Dear Ines,

A wafer ground very thin and held at a rigid rim sags under its own weight by an amount that does not contain its thickness. One such sag gives only the ratio of stiffness to density. A set of sags taken under small added pressures gives both, once the thickness is known. Below are the model, a set of readings, the inversion, and the way errors pass through it.

\textbf{The experiment.} A silicon wafer of radius $a=$ 150 mm and thickness $h=$ 20 $\mu$m lies horizontally at 293 K. Its edge is fixed to a rigid rim at zero tension, so that the edge cannot move inward. The pressure above the wafer exceeds that below it by $p$. The central sag $w_0$ is counted positive downward. The following readings are made up for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{cc}
$p$ (Pa) & $w_0$ ($\mu$m)\\ \hline
0 & 293\\
0.5 & 373\\
1.0 & 431\\
1.5 & 474\\
2.0 & 513
\end{tabular}
\end{center}

Each sag has an independent standard error $\sigma_w=$ 1 $\mu$m. The standard errors of thickness and radius are $\sigma_h=$ 0.2 $\mu$m and $\sigma_a=$ 0.05 mm. Gravity is $g_0=$ 9.81 m/s$^2$. The task is to infer the in-plane Young modulus $E$ and the density $\rho$.

\textbf{The sheet.} I take small slopes, an axisymmetric shape and the membrane limit $w_0\gg h$, in which bending stiffness is dropped. Every sag in the table exceeds ten thicknesses. Let the wafer be cut normal to a cube axis. With zero stress normal to the sheet, the cubic elastic constants reduce to
\begin{equation}
Q_{11}=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad
Q_{12}=C_{12}-\frac{C_{12}^2}{C_{11}},\qquad Q_{66}=C_{44}.
\end{equation}
An axisymmetric displacement has no shear strain in polar axes, and its two strains do not depend on the polar angle. Its energy thus contains only the angular averages of the rotated stiffnesses,
\begin{equation}
\bar Q_{11}=\frac{3Q_{11}+Q_{12}+2Q_{66}}{4},\qquad
\bar Q_{12}=\frac{Q_{11}+3Q_{12}-2Q_{66}}{4}.
\end{equation}
This is the energy of an isotropic sheet with $\nu=\bar Q_{12}/\bar Q_{11}$ and $E=(1-\nu^2)\bar Q_{11}$, and these two equations define $\nu$ and $E$ here. The ratios $C_{12}/C_{11}=$ 0.386 and $C_{44}/C_{11}=$ 0.480, from compiled values (Oses 2018), give $\nu=$ 0.161. Ratios leave the scale of the stiffness open, and the sags have to supply it.

\textbf{The forward problem.} Let $N_r$ and $N_\theta$ be the radial and hoop forces per unit length, $u$ the radial displacement, and
\begin{equation}
q=\rho g_0h+p
\end{equation}
the total downward load per area. A prime on these fields means $d/dr$. Balance of radial forces, and of vertical forces on a disk of radius $r$, gives
\begin{equation}
N_\theta=(rN_r)',\qquad N_r w'=-\frac{qr}{2}.
\end{equation}
The strains are $\varepsilon_\theta=u/r$ and $\varepsilon_r=u'+w'^2/2$, so
\begin{equation}
\varepsilon_r=(r\varepsilon_\theta)'+\frac{w'^2}{2}.
\end{equation}
Hooke's law reads $Eh\,\varepsilon_r=N_r-\nu N_\theta$ and $Eh\,\varepsilon_\theta=N_\theta-\nu N_r$. Inserting it and eliminating $N_\theta$ and $w'$ leaves
\begin{equation}
N_r''+\frac{3}{r}N_r'+\frac{Ehq^2}{8N_r^2}=0 .
\end{equation}
The scales can be removed by writing
\begin{equation}
N_r=\frac{(Ehq^2a^2)^{1/3}}{4\tau_1^{1/3}}\,g(\tau),\qquad
\tau=\tau_1\frac{r^2}{a^2},
\end{equation}
with a number $\tau_1$ still to be found. For any function of $\tau$, the operator $d^2/dr^2+(3/r)\,d/dr$ equals $(4\tau_1/a^2)(\tau\,d^2/d\tau^2+2\,d/d\tau)$. With primes on $g$ now meaning $d/d\tau$, the equation becomes
\begin{equation}
\tau g''+2g'+\frac{2}{g^2}=0,\qquad g(0)=1 .
\end{equation}
Its regular solution is a power series $g=1+\sum_{n\ge1} c_n\tau^n$. If $g^{-2}=\sum_{n\ge0} d_n\tau^n$ with $d_0=1$, comparison of powers in the equation and in $g\,(g^{-2})'=-2g'g^{-2}$ gives
\begin{equation}
c_{n+1}=-\frac{2d_n}{(n+1)(n+2)},\qquad
d_n=-\frac1n\sum_{k=1}^{n}(n+k)\,c_k d_{n-k}.
\end{equation}
The series begins $g=1-\tau-\frac23\tau^2-\frac{13}{18}\tau^3-\dots$, and I keep it through $\tau^{10}$.

At the rim $u=0$, which means $N_\theta=\nu N_r$. This fixes $\tau_1$ through
\begin{equation}
M(\tau_1)=0,\qquad M(\tau)=(1-\nu)g+2\tau g' .
\end{equation}
The sag is the integral of $-w'=qr/(2N_r)$ from centre to rim:
\begin{equation}
w_0=C(\nu)\,a\left(\frac{qa}{Eh}\right)^{1/3},\qquad
C(\nu)=\tau_1^{-2/3}J,\qquad J=\int_0^{\tau_1}\frac{d\tau}{g(\tau)} .
\end{equation}
For the sheet at hand $\tau_1=$ 0.215 and $C=$ 0.686. An assumed $\nu=$ 0.3 would give $C=$ 0.653 and would multiply the inferred modulus by 0.864.

At $p=0$ the load is $q=\rho g_0h$, and
\begin{equation}
w_0=C(\nu)\,a\left(\frac{\rho g_0a}{E}\right)^{1/3}.
\end{equation}
The thickness has cancelled, because weight and stretching stiffness are both proportional to $h$. An added pressure does not scale with $h$, and so it breaks the cancellation.

\textbf{The inversion.} The cube of the sag is a straight line in the pressure:
\begin{equation}
w_0^3=\alpha+\beta p,\qquad
\alpha=\frac{C^3a^4\rho g_0}{E},\qquad
\beta=\frac{C^3a^4}{Eh}.
\end{equation}
Solving for the unknowns,
\begin{equation}
E=\frac{C^3a^4}{\beta h},\qquad
\rho=\frac{\alpha}{\beta g_0h},\qquad
\frac{E}{\rho}=\frac{C^3a^4g_0}{\alpha}.
\end{equation}
The intercept alone gives $E/\rho$, without $h$. The slope gives the stretching stiffness $Eh$.

Set $y_i=w_i^3$ for reading $i$. To first order its standard error is $3w_i^2\sigma_w$, so the points deserve the weights $v_i=(3w_i^2\sigma_w)^{-2}$. With the sums
\begin{equation}
S_k=\sum_i v_ip_i^k,\qquad T_k=\sum_i v_ip_i^ky_i,\qquad D=S_0S_2-S_1^2,
\end{equation}
minimising $\chi^2=\sum_i v_i(y_i-\alpha-\beta p_i)^2$ at fixed weights gives
\begin{equation}
\alpha=\frac{S_2T_0-S_1T_1}{D},\qquad
\beta=\frac{S_0T_1-S_1T_0}{D}.
\end{equation}
The readings yield $\alpha=$ 0.0250 mm$^3$ and $\beta=$ 0.0547 mm$^3$/Pa. The areal weight is $\alpha/\beta=$ 0.458 Pa, and the parameters are
\begin{equation}
E=\text{150 GPa},\qquad \rho=\text{2330 kg/m}^3 .
\end{equation}
They belong to the made-up readings and are no measurement of silicon.

The fitted line returns sags of 292.5, 374.1, 430.4, 474.8 and 512.2 $\mu$m, in the order of the table. The minimum is $\chi^2=$ 3.2. Five points less two parameters leave three degrees of freedom, for which the expected value is 3 to first order in the errors.

\textbf{Random errors.} Both fit parameters are linear in the $y_i$ at fixed weights. For instance, $\partial\beta/\partial y_i=v_i(S_0p_i-S_1)/D$. Squaring, dividing by $v_i$ and summing gives $S_0/D$. The same steps for the other entries give
\begin{equation}
\sigma_\alpha^2=\frac{S_2}{D},\qquad
\sigma_\beta^2=\frac{S_0}{D},\qquad
\mathrm{cov}(\alpha,\beta)=-\frac{S_1}{D}.
\end{equation}
The covariance is negative, since $p_i\ge0$ makes $S_1$ positive. Taking logarithms of the solutions and differentiating, with $a$ and $h$ independent of the sags, I find
\begin{equation}
\left(\frac{\sigma_E}{E}\right)^2=\frac{\sigma_\beta^2}{\beta^2}
+\frac{\sigma_h^2}{h^2}+16\frac{\sigma_a^2}{a^2},
\end{equation}
\begin{equation}
\left(\frac{\sigma_\rho}{\rho}\right)^2=\frac{\sigma_\alpha^2}{\alpha^2}
+\frac{\sigma_\beta^2}{\beta^2}+\frac{2S_1}{D\alpha\beta}+\frac{\sigma_h^2}{h^2},
\end{equation}
\begin{equation}
\left(\frac{\sigma_{E/\rho}}{E/\rho}\right)^2=\frac{\sigma_\alpha^2}{\alpha^2}
+16\frac{\sigma_a^2}{a^2}.
\end{equation}
The constants $C$ and $g_0$ are held fixed here. In numbers, the relative errors are 1.2\% for $E$, 1.7\% for $\rho$ and 0.95\% for $E/\rho$. In absolute terms,
\begin{equation}
\sigma_E=\text{1.7 GPa},\qquad
\sigma_\rho=\text{39 kg/m}^3 .
\end{equation}
The ratio is known better than either of its members. Do not compute its error by adding those of $E$ and $\rho$ in quadrature: the two share $\beta$ and $h$, which cancel in the ratio.

\textbf{A gauge offset.} Suppose that the true pressure difference is the reading plus a constant $\delta$, in all five rows. Then $w_0^3=\beta(\rho g_0h+\delta+p)$, with $p$ the reading. The slope and the modulus stay as they were, while the inferred density moves by
\begin{equation}
\delta\rho=\frac{\delta}{g_0h}.
\end{equation}
For $\delta=$ 0.005 Pa this is 25.5 kg/m$^3$, or 1.1\% of the inferred density. More readings with the same gauge do not reduce it.

\textbf{A temperature offset.} Let the wafer be warmer by $\Delta T$ than at mounting, while the rim keeps its radius. The free thermal strain is $\alpha_T\Delta T$, with $\alpha_T$ the linear expansion coefficient. Hooke's law now acts on the strains less this amount. A uniform thermal strain drops out of the compatibility equation, so the equation for $g$ is unchanged. At the rim, however, $N_\theta-\nu N_r=-Eh\,\alpha_T\Delta T$, and the condition on $\tau_1$ becomes
\begin{equation}
\frac{M(\tau_1)}{4\tau_1^{1/3}}=\kappa,\qquad
\kappa=-\alpha_T\Delta T\left(\frac{Eh}{qa}\right)^{2/3}.
\end{equation}
The sag keeps its form, with $C=\tau_1^{-2/3}J(\tau_1)$ taken at the shifted $\tau_1$. The differential equation gives $M'=-(1+\nu)g'-4/g^2$. Differentiating $\ln C$ and $\kappa$ with respect to $\tau_1$ and dividing, at $\kappa=0$,
\begin{equation}
\lambda=\frac{d\ln C}{d\kappa}=\frac{4\tau_1^{1/3}}{M'(\tau_1)}
\left[\frac{1}{J\,g(\tau_1)}-\frac{2}{3\tau_1}\right].
\end{equation}
Here $\lambda=$ −1.02. It is negative: a stretched sheet sags less, and a warmed one sags more. Since $\delta y_i=3y_i\lambda\kappa_i$ and $y_i=C^3a^4q_i/(Eh)$, the powers of the load combine to
\begin{equation}
\delta y_i=K w_i,\qquad K=-3\lambda C^2a^2\alpha_T\Delta T .
\end{equation}
The fit turns this into shifts of its two parameters. With $U_k=\sum_i v_ip_i^kw_i$,
\begin{equation}
\delta\alpha=K\,\frac{S_2U_0-S_1U_1}{D},\qquad
\delta\beta=K\,\frac{S_0U_1-S_1U_0}{D}.
\end{equation}
To first order the inferred values move by $\delta E/E=-\delta\beta/\beta$ and $\delta\rho/\rho=\delta\alpha/\alpha-\delta\beta/\beta$.

Take $\Delta T=$ 0.01 K and the compiled expansion coefficient of silicon, 2.6 ppm/K at 293 K (Kaye and Laby Online). Then $\alpha$ rises by 1.0\% and $\beta$ by 0.18\%. The modulus comes out lower by 0.18\%, and the density higher by 0.82\%. The intercept takes the larger relative shift, so $E/\rho$ is more exposed to this error than $E$. Record the temperature of the wafer with every sag.

\textbf{A prediction to test.} Mount a second wafer of the same material and radius but half the thickness, again without tension. The model keeps $\alpha$ and doubles $\beta$:
\begin{equation}
w_0^3=\alpha+2\beta p .
\end{equation}
At $p=0$ both wafers should sag by 293 $\mu$m. At $p=$ 1.0 Pa the thinner one should sag by 512 $\mu$m, against 430 $\mu$m for the first. The random error of the prediction for the thinner wafer follows from the covariance above,
\begin{equation}
\sigma=\frac{1}{3w_0^2}\left(\frac{S_2-4pS_1+4p^2S_0}{D}\right)^{1/2}
=\text{0.66 }\mu\text{m}.
\end{equation}
Equal sags at zero pressure test the cancellation of thickness, and the doubled slope tests that the stretching stiffness is proportional to $h$.

The cubed central sag $w_0^3$ is plotted against the added pressure $p$ for the first wafer, with $h=$ 20 $\mu$m, and for the one of half that thickness, both of radius 150 mm. The made-up readings lie close to the fitted line of the first wafer. The two lines start from the same intercept $\alpha$, and the line of the thinner wafer rises twice as steeply.

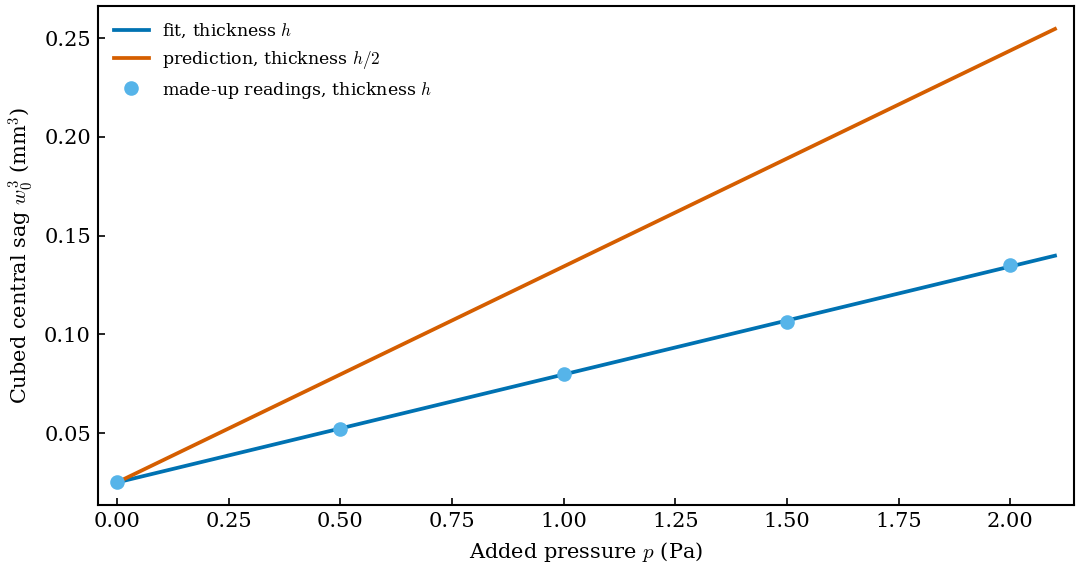

Jonas